Dear colleague,

You can lower line-edge roughness by raising the dose, by steepening the image, or by letting the resist average over a larger volume. The third route costs contrast, so there is a best amount of blur. Below I derive the roughness, the trade-off between resolution, roughness and sensitivity, and the best blur, and then put in numbers for immersion lithography at a vacuum wavelength of 193 nm and a pitch of 80 nm.

PREMISES AND CONVENTIONS

The lines run along y, z is the depth, and x crosses the lines. The pitch is p and the half-pitch is HP = p/2. Roughness, written L, means the standard deviation of the edge position in x at one point of the edge, that is, at one y and one z. It is a one-sigma value for one edge.

(a) Image. Two plane waves with transverse wave numbers +π/p and −π/p and equal wave numbers along z interfere in the resist. Their cross term has the transverse wave number 2π/p and does not depend on z. The local dose is therefore

E(x) = E [1 + K cos(2πx/p)], 0 < K ≤ 1. (1)

Here E is the mean dose, an energy per area, and K is the contrast of the image before blur. I treat the resist as unbounded in y and z and the dose as independent of depth.

(b) Absorption. The resist absorbs the energy αE(x) per volume, with α the absorption coefficient to base e. One photon carries hc/λ, where λ is the vacuum wavelength, because the frequency does not change when light enters water or resist. The absorption events are independent random points, so their number in any region follows a Poisson distribution.

(c) Acid. Each absorbed photon releases one acid at its own site with probability φ, and none otherwise, independently of all other photons. The probability φ is the same everywhere, which means that the acid generator is not depleted.

(d) Blur. During the bake, an acid at position r_i acts on its surroundings with a Gaussian weight G(r − r_i). This G is normalised to 1 and has the standard deviation b along each of the three axes. The sum over all acids,

h(r) = Σ_i G(r − r_i), (2)

is the smoothed acid density. The deprotected fraction is m = f(h), with f smooth and strictly monotonic.

(e) Edge. The developer stops where m equals a threshold. The threshold is set so that the mean edge lies at x = p/4, which makes lines and spaces equally wide. Development adds no noise of its own.

(f) Small fluctuations. I work to first order in the deviations from the mean.

STEP 1: HOW NOISY IS THE ACID?

Let a region absorb N photons on average. If it absorbs k photons in one exposure, the acid count is binomial, with mean φk and variance φ(1 − φ)k. The total variance is the mean of this conditional variance plus the variance of the conditional mean:

Var = φ(1 − φ)N + φ²N = φN. (3)

The variance equals the mean. The whole distribution is in fact Poisson, as its generating function shows. For k photons the generating function is (1 − φ + φs)^k, and averaging it over the Poisson distribution of k gives exp[φN(s − 1)], which belongs to a Poisson distribution of mean φN. Disjoint regions stay independent, because both the photons and their yields are independent.

Dividing (3) by (φN)² gives the relative variance in two parts:

1/(φN) = (1 − φ)/(φN) + 1/N. (4)

The last term is photon shot noise. The first term on the right is chemical noise, the randomness of whether a photon makes an acid. The chemical share of the variance is 1 − φ and the photon share is φ. By "chemical-noise limited" I mean that the first share is the larger one, hence φ < 1/2.

The mean acid density is then

n(x) = n₀ [1 + K cos(2πx/p)], n₀ = φαEλ/(hc). (5)

STEP 2: WHAT BLUR DOES TO THE IMAGE

The mean of (2) is the integral of G(r − r′) n(x′) over all r′. The integrals over y′ and z′ give 1 each. In the remaining one I set x′ = x + s and expand

cos(2πx/p + 2πs/p) = cos(2πx/p) cos(2πs/p) − sin(2πx/p) sin(2πs/p).

The second product is odd in s and integrates to zero against the even Gaussian. The first needs the Gaussian average of cos(qs), which is exp(−q²b²/2). With q = 2π/p this gives

⟨h⟩(x) = n₀ [1 + KM cos(2πx/p)], M = exp(−2π²b²/p²). (6)

Blur multiplies the contrast by M and leaves the mean level alone. At the edge x = p/4 the cosine vanishes, so ⟨h⟩ = n₀ there for every b. The edge stays in place when you change the blur, and the dose needs no readjustment.

The image log-slope after blur, S = |d ln⟨h⟩/dx| at the edge, follows from differentiating (6):

S = 2πKM/p. (7)

STEP 3: WHAT BLUR DOES TO THE NOISE

Divide the resist into small cells. The acid count in a cell of volume d³r′ has mean and variance n(x′) d³r′, by Step 1. Each acid in that cell contributes G(r − r′) to h(r), so the cell adds G² n d³r′ to the variance. The cells are independent and their variances add:

Var h(r) = ∫ G²(r − r′) n(x′) d³r′. (8)

At the edge, n(p/4 + s) = n₀ [1 − K sin(2πs/p)]. The sine is odd in s while G² is even, so the image modulation drops out and n₀ comes in front of the integral. What remains is

∫ G² d³r = (2πb²)^(−3) ∫ exp(−r²/b²) d³r = (2πb²)^(−3) (πb²)^(3/2) = 1/(8π^(3/2) b³).

I call the reciprocal of this integral the blur volume:

V = 8π^(3/2) b³ = (4πb²)^(3/2). (9)

Then Var h = n₀/V, and the relative noise at the edge is

σ_h/⟨h⟩ = 1/√(n₀V). (10)

This is the counting noise of n₀V acids, the mean number in a volume V at the edge density. The cube of b comes from averaging along three axes.

STEP 4: FROM NOISE TO ROUGHNESS

Let the edge move from p/4 to p/4 + δ. The threshold condition on m = f(h) is a condition on h, because f is strictly monotonic. To first order it reads

(d⟨h⟩/dx) δ + δh = 0,

where δh is the deviation of h from its mean at p/4. Taking standard deviations gives L = σ_h/|d⟨h⟩/dx|. In terms of m, both the noise σ_m and the slope dm/dx carry the same factor |f′|, provided f′ is not zero at the edge. That factor cancels:

L = σ_m/|dm/dx| = σ_h/|d⟨h⟩/dx|. (11)

A steeper deprotection curve f therefore does not reduce L within these premises. It amplifies signal and noise alike.

Dividing numerator and denominator of (11) by ⟨h⟩ = n₀, and using (7), (9) and (10), gives

L = 1/[S √(n₀V)] = 1/[S √(8π^(3/2) φαEλb³/(hc))]. (12)

First order demands two things. The mean image must be straight over the distance L, which requires 2πL/p to be small. The random slope of h must also be small against the mean slope. Its variance follows from (8) with G replaced by ∂G/∂x = −(x/b²)G. The average of x²/b⁴ with weight G² is 1/(2b²), and the modulation again drops out at the edge, so the variance of the slope is n₀/(2b²V). Divided by the mean slope n₀S, the random slope has the relative size

1/[√2 b S √(n₀V)] = L/(√2 b). (13)

The roughness must therefore be small against √2 b.

STEP 5: THE TRADE-OFF

Suppose that you scale the blur with the pitch, b = βp = 2βHP, with β a fixed number. Then V = 64π^(3/2) β³ HP³. Squaring (12) and multiplying by HP³E gives

HP³ L² E = hc/(64π^(3/2) β³ φαλS²). (14)

At fixed log-slope S, with β and the resist parameters φ and α also fixed, the right-hand side is constant. You can improve two of the three quantities at the expense of the third. Halving the half-pitch at equal L and equal S takes eight times the dose, because the blur volume has shrunk by a factor of eight and must still hold the same number of acids.

Please note what "fixed S" asks of the image. From (7), K = S·HP/(πM), so a smaller half-pitch reaches the same S with less contrast. The condition K ≤ 1 limits the range of (14) to HP ≤ πM/S.

If you hold the contrast K fixed instead, S grows as 1/HP. Putting S = πKM/HP into (14) gives

HP L² E = hc/(64π^(7/2) β³ φαλK²M²). (15)

Here M is constant too, because it depends on b/p = β. Written for the relative roughness L/HP, the left-hand side becomes HP³ (L/HP)² E. The third power thus applies to absolute roughness at fixed log-slope and to relative roughness at fixed contrast. When you compare data from several pitches, first decide which of the two you held constant.

STEP 6: THE BEST BLUR

Now keep pitch, dose, contrast K and resist parameters fixed, and vary b alone. The log-slope S is no longer fixed, because M depends on b. With (7) in (12),

L(b) = p exp(2π²b²/p²)/[2πK √(8π^(3/2) n₀b³)]. (16)

The dependence on b is b^(−3/2) exp(2π²b²/p²). The first factor is the averaging of noise, the second the loss of contrast. The logarithmic derivative is

d ln L/db = −3/(2b) + 4π²b/p². (17)

It is negative for small b, positive for large b, and zero where b² = 3p²/(8π²). This is the one minimum on b > 0:

b_opt = √(3/8) p/π = 0.195 p. (18)

Dose, contrast, yield and absorption do not appear in it. They scale the whole curve L(b) without moving its minimum. The best blur is thus a fixed fraction of the pitch, which is the scaling b = βp assumed in Step 5, with β = √(3/8)/π.

At the optimum the exponent is 2π²b²/p² = 3/4, so M = exp(−3/4) = 0.472. The best resist in this model gives away more than half of the image contrast in exchange for averaging. The blur volume becomes V = (3/(2π))^(3/2) p³, and (16) reduces to

L_min = exp(3/4) (2π/3)^(3/4)/[2πK √(n₀p)]. (19)

To see the cost of missing the optimum, set b = u·b_opt. The exponent is then 3u²/4, and dividing (16) by its minimum gives

L/L_min = u^(−3/2) exp[3(u² − 1)/4]. (20)

The second derivative of ln L with respect to u is 3/(2u²) + 3/2, which equals 3 at u = 1. Near the optimum, L/L_min therefore rises as 1 + (3/2)(u − 1)², so a small error in the blur enters in second order.

If S were held fixed while b grew, (12) would fall as b^(−3/2) without any minimum. The optimum exists because blur also flattens the image.

ILLUSTRATION: IMMERSION AT A PITCH OF 80 NM

Each of the two waves in premise (a) has the transverse wave number π/p. In a medium of index n_r, at an angle θ to the z axis, this equals 2πn_r sin θ/λ, so n_r sin θ = λ/(2p) = 1.21. The value exceeds 1, hence waves propagating in a medium of index 1 cannot form this two-wave image. The medium must have an index above 1.21, and here it is an immersion liquid.

For the resist I take a model system with four assumed parameters: a mean dose E = 15 mJ/cm², an absorption coefficient α = 0.001 nm⁻¹, an acid yield φ = 0.1 and an image contrast K = 0.7. The chemical share of the acid variance is 1 − φ = 0.900, so the model is chemical-noise limited in the sense of Step 1.

Equation (5) gives an acid density at the edge of n₀ = 0.0146 nm⁻³. The best blur from (18) is b_opt = 15.6 nm. Its blur volume V = 1.69 × 10⁵ nm³ holds n₀V = 2460 acids on average, which is a relative noise of 2.02 per cent. The log-slope after blur is S = 0.0260 nm⁻¹. Dividing the relative noise by S gives the roughness

L_min = 0.776 nm (one sigma).

Both conditions for first order are met: 2πL/p = 0.0610, and L/(√2 b) = 0.0352.

With half the best blur, (20) raises the roughness by a factor of 1.61, to 1.25 nm, because too few acids are averaged. With twice the best blur the factor is 3.35 and the roughness 2.60 nm, because the image has lost its slope. Suppose you want 0.5 nm at the same pitch, contrast K, yield φ and absorption coefficient α. The blur is already at its best value, so within this model the dose must pay: L² is inversely proportional to E, and the required dose is E(L_min/L)² = 36.1 mJ/cm².

The plot below shows L(b) from (16) at the mean doses 15 and 36.1 mJ/cm², with the pitch fixed at 80 nm, K = 0.7, φ = 0.1 and α = 0.001 nm⁻¹. The higher dose lowers the whole curve until its minimum reaches the desired 0.5 nm, while the best blur stays at 15.6 nm. On either side of it the roughness rises, towards small b for want of averaging and towards large b for want of contrast.

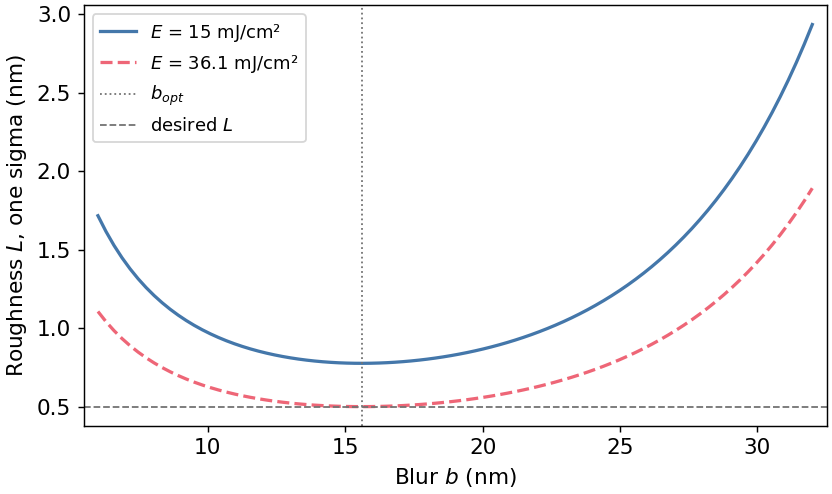

